\section{Cosine series for the temperature of a rectangular die}

\subsection{The die and its boundary conditions}

A rectangular die occupies $0\le x\le L_x$, $0\le y\le L_y$, $0\le z\le d$. Heat enters through the top face $z=0$ with flux $q(x,y)$, counted positive into the die. The four sides are adiabatic. The base $z=d$ gives heat to a coolant of uniform temperature through a uniform heat transfer coefficient $h>0$. The thermal conductivity $k$ is a constant scalar, and the state is steady. $T$ denotes the temperature rise above the coolant. Then
\begin{equation}
\nabla^2T=0,\qquad -k\,\partial_zT\big|_{z=0}=q,\qquad -k\,\partial_zT\big|_{z=d}=h\,T\big|_{z=d},
\label{eq:bvp}
\end{equation}
with $\partial_xT=0$ at $x=0,L_x$ and $\partial_yT=0$ at $y=0,L_y$.

The problem is linear in $q$. A map made of a mean and one chequered component can therefore be solved by hand, and its solution contains the function needed for every other map.

\subsection{The smallest chequered map}

Consider a heater chip whose resistor pattern is denser in two diagonally opposite quadrants. The smallest cosine map with this symmetry has two components,
\begin{equation}
q(x,y)=q_0\left[1+c\,\cos\frac{\pi x}{L_x}\cos\frac{\pi y}{L_y}\right],\qquad 0<c\le1 .
\label{eq:map}
\end{equation}
Each cosine changes sign at the middle of its edge. The product is positive in the quadrants that contain the corners $(0,0)$ and $(L_x,L_y)$, and negative in the other two. The condition $c\le1$ keeps the flux from becoming negative.

Insert the trial field
\begin{equation}
T=A(z)+B(z)\cos\frac{\pi x}{L_x}\cos\frac{\pi y}{L_y}.
\label{eq:trial}
\end{equation}
It satisfies the side conditions, since the derivative of each cosine is a sine that vanishes at both ends of its edge. Laplace's equation separates into
\begin{equation}
A''=0,\qquad B''=s^2B,\qquad s=\pi\sqrt{\frac1{L_x^2}+\frac1{L_y^2}} .
\label{eq:ode}
\end{equation}
For the mean, the flux $q_0$ is the same at every depth. The base condition gives $A(d)=q_0/h$, so that
\begin{equation}
A(z)=q_0\left(\frac{d-z}{k}+\frac1h\right).
\label{eq:A}
\end{equation}
For the chequered part, write $B=C\cosh s(d-z)+D\sinh s(d-z)$. At the base, $-kB'(d)=ksD$ and $B(d)=C$, hence $ksD=hC$. At the top, $-kB'(0)=cq_0$ fixes the remaining constant:
\begin{equation}
B(z)=\frac{c\,q_0}{ks}\;
\frac{ks\cosh s(d-z)+h\sinh s(d-z)}{ks\sinh sd+h\cosh sd}.
\label{eq:B}
\end{equation}
The amplitude at the top is $B(0)=c\,q_0\,G(s)$. Division of numerator and denominator by $\cosh sd$ gives the die transfer function
\begin{equation}
G(s)=\frac1{ks}\,\frac{ks+h\tanh sd}{ks\tanh sd+h},\qquad
G(0)=\lim_{s\to0}G(s)=\frac dk+\frac1h .
\label{eq:G}
\end{equation}
Since $A(0)=q_0G(0)$, the same function serves both components, and the top temperature of the two-component model is
\begin{equation}
T(x,y,0)=q_0\left[G(0)+c\,G(s)\cos\frac{\pi x}{L_x}\cos\frac{\pi y}{L_y}\right].
\label{eq:closed}
\end{equation}
Because $G(s)>0$, the hottest points are the corners $(0,0)$ and $(L_x,L_y)$, with the rise $q_0[G(0)+cG(s)]$. The coldest are the other two corners, with $q_0[G(0)-cG(s)]$.

\subsection{Any power map}

For integers $m,n\ge0$ define
\begin{equation}
s_{mn}=\pi\sqrt{\frac{m^2}{L_x^2}+\frac{n^2}{L_y^2}},\qquad
Q_{mn}=\int_0^{L_x}\!\!\int_0^{L_y} q\,\cos\frac{m\pi x}{L_x}\cos\frac{n\pi y}{L_y}\,dy\,dx .
\label{eq:Q}
\end{equation}
The products of cosines form a complete orthogonal set on the rectangle. The mean of $\cos^2(m\pi x/L_x)$ over the edge is $1$ for $m=0$ and $1/2$ for $m\ge1$. With $e_0=1$ and $e_m=2$ for $m\ge1$, the squared norm of a product is $L_xL_y/(e_me_n)$, and a square-integrable flux has the expansion
\begin{equation}
q(x,y)=\frac1{L_xL_y}\sum_{m,n\ge0}e_me_n\,Q_{mn}\cos\frac{m\pi x}{L_x}\cos\frac{n\pi y}{L_y}.
\label{eq:qseries}
\end{equation}
The steps from Eq.~(\ref{eq:trial}) to Eq.~(\ref{eq:G}) hold for each component once $s$ is replaced by $s_{mn}$. Each flux component is thus multiplied by $G(s_{mn})$, and superposition gives the top temperature
\begin{equation}
\boxed{\;T(x,y,0)=\frac1{L_xL_y}\sum_{m,n\ge0}e_me_n\,Q_{mn}\,G(s_{mn})
\cos\frac{m\pi x}{L_x}\cos\frac{n\pi y}{L_y}\;}
\label{eq:main}
\end{equation}

An energy estimate justifies the infinite sum. Let $w$ be the temperature produced by a top flux $r$. Multiplying $\nabla^2w=0$ by $w$ and integrating by parts over the die gives
\begin{equation}
k\int|\nabla w|^2\,dV+h\int_{z=d}w^2\,dS=\int_{z=0}r\,w\,dS .
\label{eq:energy}
\end{equation}
Along each vertical line, $w(0)=w(d)-\int_0^d\partial_zw\,dz$, and the Cauchy--Schwarz inequality yields
\begin{equation}
w(0)^2\le\left(\frac1h+\frac dk\right)\left[h\,w(d)^2+k\int_0^d(\partial_zw)^2dz\right].
\label{eq:cs}
\end{equation}
Integrate this over the face, use Eq.~(\ref{eq:energy}), and apply the Cauchy--Schwarz inequality to its right side. With $\|\cdot\|$ the root of the integrated square over the top face, the result is
\begin{equation}
\|w\|\le G(0)\,\|r\| .
\label{eq:bound}
\end{equation}
Take for $r$ the part of $q$ left out by a partial sum of Eq.~(\ref{eq:qseries}). Its norm tends to zero, so the partial sums of Eq.~(\ref{eq:main}) converge to the top temperature in mean square. For $r=0$, Eq.~(\ref{eq:energy}) forces $w=0$, which proves that the solution is unique.

The estimate also orders the components. For a single component with $s>0$, the lateral gradients add a positive term to the left side of Eq.~(\ref{eq:energy}) that Eq.~(\ref{eq:cs}) does not use. Hence $G(s)<G(0)$: the die transmits every non-uniform component of the flux more weakly than the mean.

\subsection{The model and the series compared}

For the map of Eq.~(\ref{eq:map}), orthogonality leaves two moments,
\begin{equation}
Q_{00}=q_0L_xL_y,\qquad Q_{11}=\tfrac14\,c\,q_0L_xL_y ,
\label{eq:twoQ}
\end{equation}
and all others vanish. The weights are $e_0e_0=1$ and $e_1e_1=4$. The factor 4 cancels the $1/4$ in $Q_{11}$, and Eq.~(\ref{eq:main}) becomes Eq.~(\ref{eq:closed}) term by term.

Now take an AlN chip with $L_x=$ 10 mm, $L_y=$ 8 mm and $d=$ 0.5 mm. The mean flux is $q_0=$ 50 W/cm$^2$ and the contrast is $c=$ 0.8. The conductivity is $k=$ 285 W/(m\,K) at 300 K (compiled value, Ioffe Institute), held constant and isotropic in the model. The base coefficient is an assumed $h=$ 20000 W/(m$^2$\,K). The temperatures below belong to this model.

The total power is 40 W. Equation~(\ref{eq:ode}) gives $s=$ 0.503 mm$^{-1}$, and the transfer function has the values
\begin{center}
\begin{tabular}{ll}
$G(0)$ & 51.8 K\,mm$^2$/W\\
$G(s_{11})$ & 18.7 K\,mm$^2$/W
\end{tabular}
\end{center}
The mean rise is 25.9 K and the chequered amplitude is 7.48 K. The hot corners therefore stand at 33.4 K and the cold corners at 18.4 K above the coolant. At the base, Eq.~(\ref{eq:B}) leaves an amplitude of 7.01 K.

\subsection{Finer chequers and two limits}

Replace both cosines in Eq.~(\ref{eq:map}) by $\cos(M\pi x/L_x)$ and $\cos(M\pi y/L_y)$, with $M$ a positive integer. The moments $Q_{00}$ and $Q_{MM}$ take the values of Eq.~(\ref{eq:twoQ}), and the argument of $G$ becomes $s_{MM}=Ms_{11}$. For the same chip:
\begin{center}
\begin{tabular}{ccccc}
$M$ & $s_{MM}d$ & $G(s_{MM})/G(0)$ & $ks_{MM}G(s_{MM})$ & amplitude (K)\\
\hline
1 & 0.251 & 0.361 & 2.68 & 7.48\\
2 & 0.503 & 0.130 & 1.93 & 2.70\\
4 & 1.01 & 0.0433 & 1.29 & 0.897\\
8 & 2.01 & 0.0174 & 1.04 & 0.361
\end{tabular}
\end{center}
Each doubling of $M$ in the table lowers the amplitude by more than a factor of 2, while the mean rise stays the same.

The fourth column compares the die with a half-space of the same conductivity, for which the decaying solution $e^{-sz}$ gives $G_\infty=1/(ks)$. With $t=\tanh sd$,
\begin{equation}
(ks+ht)-(kst+h)=(ks-h)(1-t).
\label{eq:half}
\end{equation}
Since $0<t<1$ for $s>0$, the ratio $ksG$ exceeds 1 when $ks>h$ and lies below 1 when $ks<h$. For fixed $d$, $t\to1$ as $s\to\infty$, and the ratio tends to 1. In this chip $ks_{11}>h$, so every row of the table lies above the half-space value.

The opposite limit is a thin die. Define the spreading length $\ell=\sqrt{kd/h}$ and let $d\to0$ with $s$ and $\ell$ fixed, so that $h=kd/\ell^2$. Then $\tanh sd\to sd$ to leading order, and Eq.~(\ref{eq:G}) gives
\begin{equation}
h\,G(s)\to\frac1{1+s^2\ell^2}.
\label{eq:thin}
\end{equation}
A component is weakened by lateral conduction once $s\ell$ is comparable with 1. For the chip, $\ell=$ 2.67 mm. The right side of Eq.~(\ref{eq:thin}) at $s_{11}$ is 0.357, and the full transfer function gives $hG(s_{11})=$ 0.374.

The thin-die limit of Eq.~(\ref{eq:thin}) and the half-space value $G_\infty=1/(ks)$ are compared with the full transfer function in the figure, which shows $hG$ against $s$ for fixed $d=$ 0.5 mm, $k=$ 285 W/(m\,K) and the assumed $h=$ 20000 W/(m$^2$\,K). The full curve stays close to the thin-die form at small $s$ and joins the half-space line at large $s$. The vertical line marks $s_{11}$ of the chip, which lies on the thin-die side.

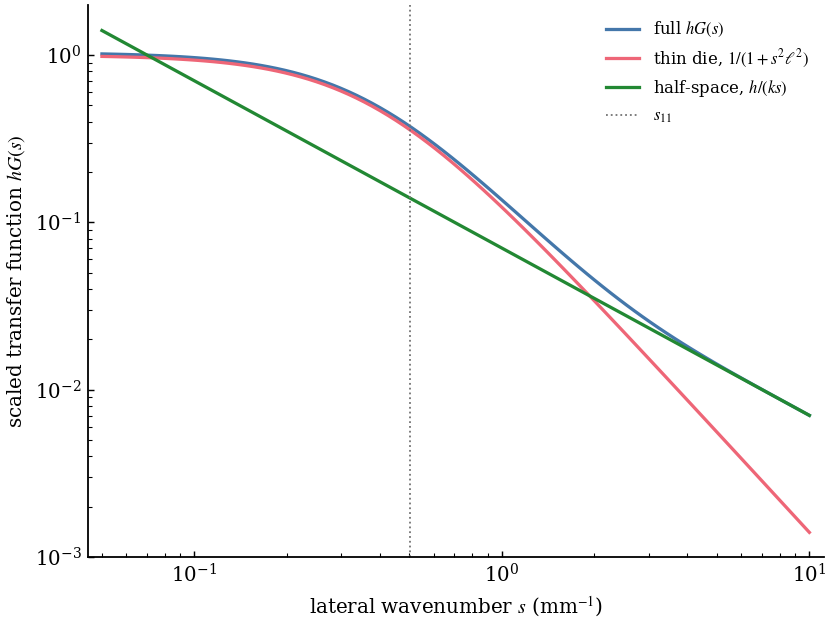

\subsection{A chequer with sharp edges}

Let the resistors now have uniform flux within each quadrant:
\begin{equation}
q=q_0\left[1+p\,S_x(x)\,S_y(y)\right],
\label{eq:sharp}
\end{equation}
where $S_x=+1$ for $x<L_x/2$ and $S_x=-1$ for $x>L_x/2$, and $S_y$ is defined in the same way. For $m\ge1$,
\begin{equation}
\int_0^{L_x}S_x\cos\frac{m\pi x}{L_x}\,dx=\frac{2L_x}{m\pi}\sin\frac{m\pi}2 ,
\label{eq:step}
\end{equation}
and the integral vanishes for $m=0$. Apart from $Q_{00}=q_0L_xL_y$, the non-zero moments have both indices odd:
\begin{equation}
Q_{mn}=\frac{4\,p\,q_0L_xL_y}{\pi^2mn}\,(-1)^{(m+n)/2-1}.
\label{eq:sharpQ}
\end{equation}
The choice $p=\pi^2c/16$ makes $Q_{11}$ equal to that of the smooth map. The smooth model is then the part of the sharp problem with indices $(0,0)$ and $(1,1)$. At the corner $(0,0)$, Eq.~(\ref{eq:main}) reads
\begin{equation}
T(0,0,0)=q_0\Big[G(0)+c\sum_{m,n\ \mathrm{odd}}\frac{(-1)^{(m+n)/2-1}}{mn}\,G(s_{mn})\Big].
\label{eq:corner}
\end{equation}

This sum converges absolutely. From $t(ks+ht)\le kst+h$ follows $G(s)\le1/(ks\tanh sd)$. For odd indices $\tanh s_{mn}d\ge\tanh s_{11}d$. The inequality $s_{mn}^2\ge2\pi^2mn/(L_xL_y)$ then bounds each term by a constant times $(mn)^{-3/2}$, whose double sum is finite. The same bound holds at every point of the top face, so the series converges uniformly and may be evaluated at the corner.

For the chip, $p=$ 0.493. The sum over the first ten odd orders along each axis gives a corner excess over the mean of 6.335 K, and twenty orders give 6.340 K. Both partial sums lie below the 7.48 K of the two-component model. Yet the sharp map puts more power into the hot quadrants: its excess there is $pq_0=\pi^2cq_0/16$, whereas the quadrant mean of the smooth excess is $4cq_0/\pi^2$, which is smaller because $\pi^4>64$. The smooth map concentrates its flux towards the corner, where its excess is $cq_0>pq_0$.

\subsection{Problems}

\textbf{1. A striped heater.} Replace the chequer by $q=q_0[1+c\cos(\pi x/L_x)]$ and find the amplitude at the top of the chip.

\emph{Solution.} The non-uniform moment is $Q_{10}=cq_0L_xL_y/2$, with weight $e_1e_0=2$. The amplitude is $cq_0G(\pi/L_x)=$ 12.2 K. It exceeds that of the chequer, 7.48 K.

\textbf{2. An isothermal base.} Let $h\to\infty$ for the map of Eq.~(\ref{eq:map}). Find the ratio of the chequered amplitude to the mean rise.

\emph{Solution.} Equation~(\ref{eq:G}) gives $G(s)\to\tanh(sd)/(ks)$ and $G(0)\to d/k$. The ratio is $c\tanh(sd)/(sd)$, which equals 0.784 for the chip. At the assumed finite $h$ it is 0.289.

\textbf{3. Four unequal quadrants.} Let
\[
q=q_0\left[1+a\cos\frac{\pi x}{L_x}+b\cos\frac{\pi y}{L_y}+c\cos\frac{\pi x}{L_x}\cos\frac{\pi y}{L_y}\right].
\]
Find $q_0,a,b,c$ from the mean fluxes $F_{++},F_{+-},F_{-+},F_{--}$ of the quadrants. The first sign is that of $\cos(\pi x/L_x)$ and the second that of $\cos(\pi y/L_y)$.

\emph{Solution.} The mean of each cosine over its positive half-edge is $2/\pi$, and over the other half it is $-2/\pi$. Adding the four means with suitable signs gives
\begin{align*}
4q_0&=F_{++}+F_{+-}+F_{-+}+F_{--},\\
8aq_0/\pi&=F_{++}+F_{+-}-F_{-+}-F_{--},\\
8bq_0/\pi&=F_{++}-F_{+-}+F_{-+}-F_{--},\\
16cq_0/\pi^2&=F_{++}-F_{+-}-F_{-+}+F_{--}.
\end{align*}
By Eq.~(\ref{eq:main}), the top temperature follows when the four terms of $q$ are multiplied by $G(0)$, $G(\pi/L_x)$, $G(\pi/L_y)$ and $G(s_{11})$.